Dear colleague,

Put a fraction q of an electron, 0 ≤ q ≤ 1, into one frozen spin orbital, the 1s orbital of a nonrelativistic one-electron ion of nuclear charge Z. The density is n = q n₁, fully spin-polarised. I use atomic units (energies in hartree) and local spin-density exchange without correlation.

What exactness demands
The exact energy is the ensemble line between zero and one electron, qε with ε = −Z²/2. Kinetic and nuclear terms already give qε. The Hartree energy is quadratic in n and gives q²U, so the exact exchange-correlation energy must be −q²U. Local exchange, −(3/4)(6/π)^(1/3) ∫ n^(4/3) d³r, gives −q^(4/3) X instead, where X > 0 is its magnitude at q = 1. Two errors follow:

Δ(q) = Uq² − Xq^(4/3), measured from the exact line;
D(q) = Δ(q) − qΔ(1) = −U(q − q²) + X(q − q^(4/3)), measured from the functional's own chord.

Dimensions
The sole length is a₀/Z, so n₁ is (Z/a₀)³ times a function of Zr/a₀. Both integrals then have the dimension of e²/(4πε₀) divided by a length, hence both are proportional to Z. For n₁ = Z³ exp(−2Zr)/π,

U = 5Z/16, X = (81/256)(6/π²)^(1/3) Z.

For hydrogen, Z = 1, U = 0.3125 and X = 0.2680 hartree. Every crossover in q depends on X/U and is therefore independent of Z.

Small q
Δ ≈ −Xq^(4/3), with correction +Uq². The two cancel at q = (X/U)^(3/2) = 0.794; below this point the energy is too low, above it too high. From the chord,

D = −(U − X)q − Xq^(4/3) + Uq².

The first two terms are equal at q = ((U − X)/X)³ = 0.00456. The linear one is the larger below that value.

q near 1
With p = 1 − q, expansion gives

D = −(U − X/3)p + (U − 2X/9)p² + O(p³).

At p = 0 the chord error vanishes, but Δ(1) = U − X = 0.0445 hartree remains for hydrogen: the self-interaction left in a whole electron.

Between the limits
Setting t = q^(1/3) gives

D = −t³(1 − t)[U(1 + t + t²) − X].

Since U > X, D is negative for all 0 < q < 1. The curvature, 2U − (4/9)Xq^(−2/3), changes sign at q = (2X/(9U))^(3/2) = 0.0832: the energy curve is concave below and convex above.

That D is negative for all 0 < q < 1 is shown here for hydrogen, Z = 1, with D and Δ plotted against q. D returns to zero at q = 1, whereas Δ crosses zero at q = 0.794 and ends above it. The vertical line marks the change of curvature, which the two curves share because they differ only by a term linear in q.

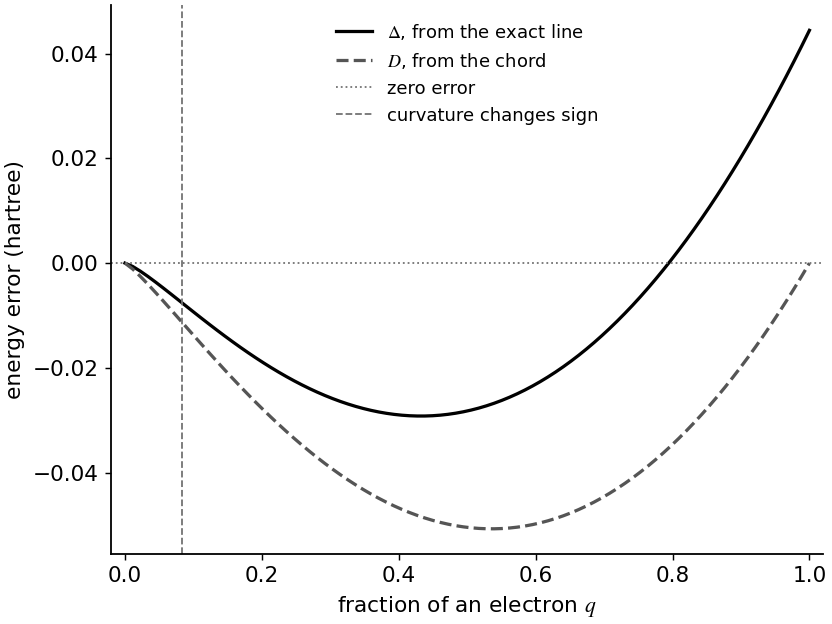

Large and small Z
D grows linearly with Z, while the one-electron energy qε grows as Z². At q = 1/2 their ratio is 0.202/Z. It falls at large Z and reaches one at Z = 0.202, if Z is treated as continuous.

Hydrogen at half an electron
D(1/2) = −0.0505 hartree, or −1.37 eV; Δ(1/2) = −0.0282 hartree. Now take two protons infinitely far apart sharing one electron. Half on each costs 2E(1/2), the whole on one costs E(1), and the exact energies are equal. With the frozen 1s density, the local functional makes the split state lower by 2|D(1/2)| = 2.75 eV. That is delocalisation error in energy units.